Dear colleague,

The van der Waals energy of your two oxide-coated wafers is a sum of three inverse squares, one for each distinct distance between an interface of one wafer and an interface of the other. I derive it twice: first by adding pair attractions in real space, then from the zero-point energy of the polarization modes of two dielectric bodies. After that I set out what each route assumes and evaluate the result for a model of silicon with native oxide.

## Geometry and result

Each wafer is a semi-infinite substrate $s$ with a film $o$ of thickness $t$ on the face turned toward the other wafer. The film surfaces are flat, parallel and separated by a vacuum gap of width $D$, so the substrates are $D+2t$ apart. Let $E(D)$ be the energy of the pair per unit area of the gap, measured from infinite separation, so that negative $E$ means binding. The result to be derived is

$$E=-\frac{1}{12\pi}\left[\frac{A_{oo}}{D^2}+\frac{2(A_{os}-A_{oo})}{(D+t)^2}+\frac{A_{ss}-2A_{os}+A_{oo}}{(D+2t)^2}\right].\tag{1}$$

Here $A_{ij}$ is the Hamaker constant of media $i$ and $j$ across vacuum, defined so that two bare half-spaces a distance $L$ apart have the energy $-A_{ij}/(12\pi L^2)$ per unit area. I use SI units and write $\varepsilon_{\rm vac}$ for the vacuum permittivity. In both routes the temperature is zero and the Coulomb interaction is instantaneous.

## First route: adding pairs

**The pair law.** Let medium $i$ consist of isotropic harmonic oscillators with number density $n_i$, angular frequency $\omega_i$ and static polarizability $\alpha_i$. An oscillator of charge $q$ and mass $m$ has $\alpha_i=q^2/(m\omega_i^2)$. The squared matrix element of one component of its dipole, between the ground state and the first excited state, is $q^2\hbar/(2m\omega_i)=\alpha_i\hbar\omega_i/2$.

Two such oscillators, with dipoles $\mathbf d$ and $\mathbf d'$ a distance $r$ apart along the axis labelled 3, are coupled by

$$V=\frac{d_1d_1'+d_2d_2'-2d_3d_3'}{4\pi\varepsilon_{\rm vac}r^3}.$$

The mean of $V$ in the ground state vanishes. Each of its three terms raises both oscillators by one quantum, at an energy cost $\hbar(\omega_i+\omega_j)$, and the three final states are orthogonal. The squared coefficients add to $1+1+4=6$, so second-order perturbation theory gives the energy

$$-\frac{6\,(\alpha_i\hbar\omega_i/2)(\alpha_j\hbar\omega_j/2)}{(4\pi\varepsilon_{\rm vac}r^3)^2\,\hbar(\omega_i+\omega_j)}=-\frac{C_{ij}}{r^6},\qquad C_{ij}=\frac{3\hbar}{2}\frac{\alpha_i\alpha_j}{(4\pi\varepsilon_{\rm vac})^2}\frac{\omega_i\omega_j}{\omega_i+\omega_j}.$$

In an assembly of oscillators, different pairs lead to different excited states, so the second-order energy is a sum over pairs. Pairs within one wafer contribute a term independent of $D$, which drops out of $E$.

**Two sheets.** Take one oscillator of kind $i$ at a distance $l$ from a sheet of medium $j$ with thickness $dz'$. Summing over rings of radius $\rho$ in the sheet gives

$$-n_jC_{ij}\,dz'\int_0^\infty\frac{2\pi\rho\,d\rho}{(\rho^2+l^2)^3}=-\frac{\pi n_jC_{ij}}{2l^4}\,dz'.$$

A parallel sheet of medium $i$ with thickness $dz$ holds $n_i\,dz$ oscillators per unit area. The energy per unit area of the two sheets is therefore $-A_{ij}\,dz\,dz'/(2\pi l^4)$, where

$$A_{ij}=\pi^2n_in_jC_{ij}=\frac{3\hbar}{32}\,\frac{n_i\alpha_i}{\varepsilon_{\rm vac}}\,\frac{n_j\alpha_j}{\varepsilon_{\rm vac}}\,\frac{\omega_i\omega_j}{\omega_i+\omega_j}.\tag{2}$$

**The sum over depths.** Measure the depths $z$ and $z'$ into the two wafers from their film surfaces, so that $l=D+z+z'$. Then

$$E=-\frac{1}{2\pi}\int_0^\infty dz\int_0^\infty dz'\,\frac{A(z,z')}{(D+z+z')^4},$$

where $A(z,z')$ is the constant belonging to the media at those two depths. Put $G(L)=1/(6L^2)$, whose second derivative is $L^{-4}$. The integral of $(D+z+z')^{-4}$ over a rectangle $a<z<b$, $a'<z'<b'$ is then

$$G(D+a+a')-G(D+b+a')-G(D+a+b')+G(D+b+b').$$

For two bare half-spaces the first term is the sole survivor and gives $-A_{ij}/(12\pi D^2)$, so (2) is the Hamaker constant as I defined it. For coated wafers the domain splits into four rectangles:

| Regions | Constant | Integral |
|---|---|---|
| film and film | $A_{oo}$ | $G(D)-2G(D+t)+G(D+2t)$ |
| film and opposite substrate, counted twice | $A_{os}$ | $G(D+t)-G(D+2t)$ |
| substrate and substrate | $A_{ss}$ | $G(D+2t)$ |

Collect the terms by distance. The coefficient of $G(D)$ is $A_{oo}$, that of $G(D+t)$ is $2(A_{os}-A_{oo})$, and that of $G(D+2t)$ is $A_{ss}-2A_{os}+A_{oo}$. Multiplication by $-1/(2\pi)$ gives (1).

## Second route: zero-point energy of the modes

**The media.** Now describe each medium as a continuum with the local, lossless relative permittivity

$$\varepsilon_i(\omega)=1+\frac{\chi_i\omega_i^2}{\omega_i^2-\omega^2},$$

where $\chi_i=\varepsilon_i(0)-1>0$ is its static susceptibility. Define its contrast with vacuum as $\Delta_i=(\varepsilon_i-1)/(\varepsilon_i+1)$. At an imaginary frequency $\omega=\mathrm i\xi$, substitution gives

$$\Delta_i=\frac{g_i}{1+\xi^2/\Omega_i^2},\qquad g_i=\frac{\chi_i}{\chi_i+2},\qquad \Omega_i=\omega_i\sqrt{1+\frac{\chi_i}{2}}.\tag{3}$$

**The response of one wafer.** Consider a potential that varies along the surface as a plane wave with wave number $k$. Laplace's equation makes its dependence on the depth $z$ a combination of $e^{-kz}$ and $e^{kz}$. With $x=e^{-2kt}$, write the potential as

$$\begin{aligned}&e^{-kz}-R\,e^{kz}&&\text{in the gap, }z<0,\\&B\,(e^{-kz}-\delta\,x\,e^{kz})&&\text{in the film, }0<z<t,\\&B'\,e^{-kz}&&\text{in the substrate, }z>t.\end{aligned}$$

The first term in the gap is the applied potential, and the second is the wafer's response. The potential and $\varepsilon$ times its normal derivative are continuous at each interface. At $z=t$ this requires $B(1-\delta)=B'$ and $\varepsilon_oB(1+\delta)=\varepsilon_sB'$, whence

$$\delta=\frac{\varepsilon_s-\varepsilon_o}{\varepsilon_s+\varepsilon_o}=\frac{\Delta_s-\Delta_o}{1-\Delta_s\Delta_o}.$$

At $z=0$ it requires $1-R=B(1-\delta x)$ and $1+R=\varepsilon_oB(1+\delta x)$. Dividing one equation by the other and solving for $R$ gives

$$R=\frac{\Delta_o+\delta x}{1+\Delta_o\delta x}.\tag{4}$$

This equals $\Delta_o$ at $x=0$ and $\Delta_s$ at $x=1$.

**The modes of the pair.** The response of one wafer decays by $e^{-kD}$ across the gap and acts as the applied potential on the other. A potential sustains itself when a round trip reproduces it, that is, when

$$F(\omega)=1-R^2e^{-2kD}=0.$$

The function $F$ is rational in $\omega^2$ and tends to 1 at infinite frequency, so it has as many zeros as poles. Its zeros $\omega_\nu$ are the mode frequencies of the coupled wafers. Its poles $\bar\omega_\nu$ are those of the separated wafers, each counted twice because there are two wafers. All these frequencies are real, since the energy of the lossless oscillators and their electrostatic field is a positive quadratic form. Hence

$$F(\mathrm i\xi)=\prod_\nu\frac{\xi^2+\omega_\nu^2}{\xi^2+\bar\omega_\nu^2}.$$

Modes with no field in the gap do not depend on $D$ and drop out of the energy. For the others I use the integral

$$\int_0^\infty\ln\frac{\xi^2+a^2}{\xi^2+b^2}\,d\xi=\pi(a-b),\qquad a,b>0,$$

which holds because both sides vanish at $a=b$ and both have the derivative $\pi$ with respect to $a$. The shift of the zero-point energy at one wave vector is then

$$\frac{\hbar}{2}\sum_\nu(\omega_\nu-\bar\omega_\nu)=\frac{\hbar}{2\pi}\int_0^\infty\ln F(\mathrm i\xi)\,d\xi.$$

There are $k\,dk/(2\pi)$ wave vectors per unit area between $k$ and $k+dk$, so the mode energy per unit area is

$$E_{\rm mode}=\frac{\hbar}{4\pi^2}\int_0^\infty d\xi\int_0^\infty k\,dk\,\ln\left(1-R^2e^{-2kD}\right).\tag{5}$$

**Second order in the contrasts.** Equation (4) can be rearranged as

$$R=R_1+\frac{\Delta_o\,\delta\,(\Delta_s-\Delta_o)\,x(1-x)}{1+\Delta_o\delta x},\qquad R_1=\Delta_o+(\Delta_s-\Delta_o)x.\tag{6}$$

The term $R_1$ is of first order in the contrasts, and the remainder is of third order. Up to terms of fourth order, the logarithm in (5) is therefore $-R_1^2e^{-2kD}$, and

$$R_1^2e^{-2kD}=\Delta_o^2\,e^{-2kD}+2\Delta_o(\Delta_s-\Delta_o)\,e^{-2k(D+t)}+(\Delta_s-\Delta_o)^2e^{-2k(D+2t)}.$$

Each term is integrated over $k$ with $\int_0^\infty k\,e^{-2kL}dk=1/(4L^2)$, which gives

$$E=-\frac{\hbar}{16\pi^2}\int_0^\infty d\xi\left[\frac{\Delta_o^2}{D^2}+\frac{2\Delta_o(\Delta_s-\Delta_o)}{(D+t)^2}+\frac{(\Delta_s-\Delta_o)^2}{(D+2t)^2}\right].$$

Multiplying out the numerators gives (1) again, now with

$$A_{ij}=\frac{3\hbar}{4\pi}\int_0^\infty\Delta_i\Delta_j\,d\xi=\frac{3\hbar}{8}\,g_ig_j\,\frac{\Omega_i\Omega_j}{\Omega_i+\Omega_j}.\tag{7}$$

The last form follows by inserting (3) and using partial fractions.

## What each route assumes

**Both routes** assume flat, parallel, laterally unbounded wafers with identical films, sharp interfaces and uniform isotropic media. Both take an empty gap with $D>0$, zero temperature and an infinite speed of light. Both count the energy of fluctuating polarization in two bodies whose charges do not overlap, and both give each medium a single lossless resonance.

**The first route** assumes point dipoles, stops at second order in their coupling, and replaces the sum over oscillators by an integral. Additivity follows from stopping at second order. The sum over depths uses additivity and the $r^{-6}$ law and nothing else about the oscillators, so the form (1) holds for any additive pair law $-C_{ij}/r^6$, whatever the origin of the $C_{ij}$.

**The second route** assumes a local permittivity at every wave number. It reaches (5) with no assumption of additivity, because the interactions within each medium are contained in $\varepsilon_i$. To pass from (5) to (1) it stops at second order in the contrasts $\Delta_i$, which lie between 0 and 1 on the imaginary axis however large $\chi_i$ is.

**The constants agree for dilute media.** In that limit $\chi_i\to n_i\alpha_i/\varepsilon_{\rm vac}$, $g_i\to\chi_i/2$ and $\Omega_i\to\omega_i$, and (7) turns into (2), numerical factor included. If you set $n_i\alpha_i/\varepsilon_{\rm vac}=\chi_i$ at finite density, the constant $A_{ii}$ from (2) exceeds that from (7) by the factor $(1+\chi_i/2)^{3/2}$. The two routes thus share the dependence on $D$ and $t$, while their constants coincide in the limit of small susceptibility.

**The truncation in the second route has a definite sign.** On the imaginary axis $|\delta|<1$, and $\delta$ has the sign of $\Delta_s-\Delta_o$. The remainder in (6) is therefore non-negative, and $0<R_1\le R<1$. Since $-\ln(1-y)\ge y$ for $0\le y<1$, it follows that $|E_{\rm mode}|\ge|E|$ at every gap, with $E$ taken from (1) and (7).

You can also find the size of the difference at the two ends of the range. At fixed $kD$, the response $R$ tends to $\Delta_o$ as $D/t\to0$ and to $\Delta_s$ as $D/t\to\infty$. With $R=\Delta_i$, expanding the logarithm in (5) and integrating over $k$ replaces $\Delta_i^2$ in (7) by $\sum_{\ell\ge1}\Delta_i^{2\ell}/\ell^3$. The substitution $\xi=\Omega_i\tan\theta$ turns each frequency integral into Wallis's integral of $\cos^{4\ell-2}\theta$. The ratio $E_{\rm mode}/E$ therefore tends to

$$\kappa_i=2\sum_{\ell=1}^\infty\frac{g_i^{2\ell-2}}{\ell^3\,4^{2\ell-1}}\binom{4\ell-2}{2\ell-1},\tag{8}$$

with $i=o$ at small gaps and $i=s$ at large gaps.

## From film control to substrate control

Define the effective Hamaker constant $A_{\rm eff}=-12\pi D^2E$, which is the constant you would assign to the wafers by treating them as bare half-spaces. From (1),

$$A_{\rm eff}=A_{oo}+2(A_{os}-A_{oo})\left(\frac{D}{D+t}\right)^2+(A_{ss}-2A_{os}+A_{oo})\left(\frac{D}{D+2t}\right)^2.\tag{9}$$

Expansion at the two ends gives

$$A_{\rm eff}\simeq A_{oo}+\frac{A_{ss}+6A_{os}-7A_{oo}}{4}\,\frac{D^2}{t^2}\qquad(D\ll t),$$

$$A_{\rm eff}\simeq A_{ss}-4(A_{ss}-A_{os})\,\frac{t}{D}\qquad(D\gg t).$$

The films thus control the energy at small gaps, where the substrates enter at second order in $D/t$. The substrates control it at large gaps, where the films enter at first order in $t/D$.

By (7), the last coefficient in (9) is the integral of a square and cannot be negative. If also $A_{os}>A_{oo}$, then $A_{\rm eff}$ rises monotonically from $A_{oo}$ to $A_{ss}$. The two squared fractions in (9) reach $1/2$ at $D=(1+\sqrt2)t$ and $D=2(1+\sqrt2)t$ respectively. When $A_{os}>A_{oo}$, both fractions enter with non-negative weights, so the gap at which $A_{\rm eff}$ is halfway between its limits lies between these two values.

## A model of silicon with native oxide

Take $t$ = 1 nm. For the substrate I use the compiled static dielectric constant of silicon, 11.7 at 300 K (Ioffe Institute), and assign the whole susceptibility to one resonance at an assumed energy $\hbar\omega_s$ = 4.5 eV. For the oxide I assume $\varepsilon_o(0)$ = 2.1 and $\hbar\omega_o$ = 13 eV. The numbers that follow rest on these assumed parameters and belong to the model.

The factor $(1+\chi_s/2)^{3/2}$ is 16.0, so the substrate is outside the dilute limit and I take the constants from (7). Equation (3) gives $g_s$ = 0.843, $g_o$ = 0.355, $\hbar\Omega_s$ = 11.3 eV and $\hbar\Omega_o$ = 16.2 eV. The constants are then $A_{oo}$ = 6.12 × 10⁻²⁰ J, $A_{os}$ = 1.20 × 10⁻¹⁹ J and $A_{ss}$ = 2.42 × 10⁻¹⁹ J.

Since (1) diverges as $D\to0$, I represent contact by an assumed smallest gap of 0.2 nm, which is the first row of the table. The last column is the share of the energy carried by the first term of (1).

| $D$ (nm) | $-E$ (mJ/m²) | $A_{\rm eff}$ (J) | $A_{oo}/A_{\rm eff}$ (%) |
|---|---|---|---|
| 0.2 | 43.1 | 6.50 × 10⁻²⁰ | 94.2 |
| 0.5 | 8.15 | 7.68 × 10⁻²⁰ | 79.7 |
| 1 | 2.59 | 9.75 × 10⁻²⁰ | 62.8 |
| 2 | 0.856 | 1.29 × 10⁻¹⁹ | 47.4 |
| 5 | 0.186 | 1.75 × 10⁻¹⁹ | 35.0 |

Each value of $-E$ is a lower bound on the magnitude of the model's mode energy (5). By (8), that magnitude exceeds the three-term result by 1.0% in the limit of film control and by 6.8% in the limit of substrate control.

The model has $A_{os}>A_{oo}$, so its effective constant rises monotonically with the gap, and it passes the halfway value at $D$ = 3.09 nm. The work you would need to separate the model wafers from the assumed contact gap is 43.1 mJ/m². Two half-spaces of the oxide at that gap would need 40.6 mJ/m², and two bare substrates would need 160 mJ/m². At contact, the first term of (1), which contains no property of the substrate, therefore supplies more than nine tenths of the binding.

The effective constant climbs from the oxide value $A_{oo}$ to the substrate value $A_{ss}$ as the gap widens, as you can see in the plot of (9) against $D$ on a logarithmic axis, with $t$ = 1 nm and the model's constants held fixed. The vertical line marks the halfway gap of 3.09 nm. The curve stays close to $A_{oo}$ only for gaps well below $t$, and it approaches $A_{ss}$ slowly because the films still enter at first order in $t/D$.

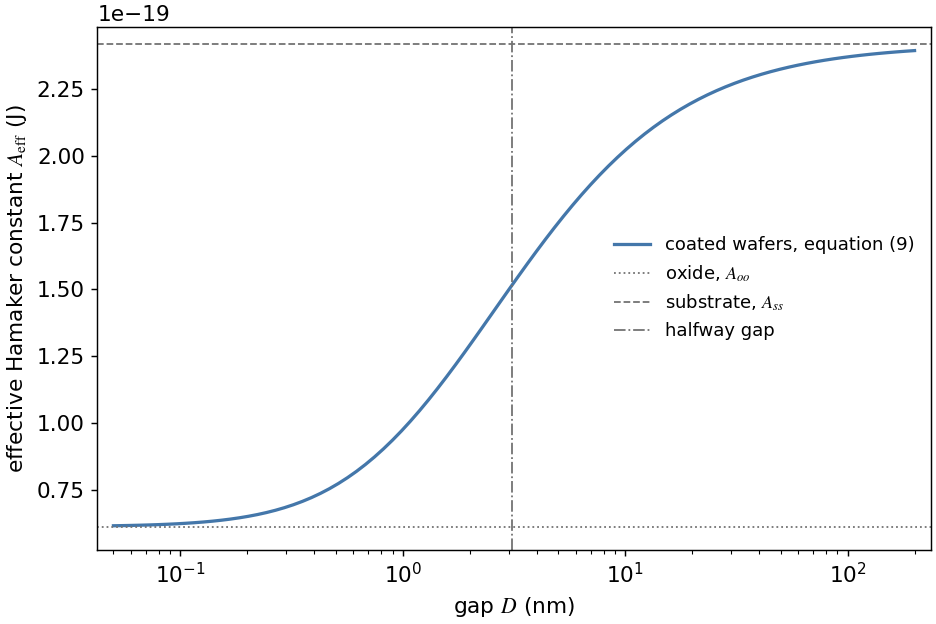

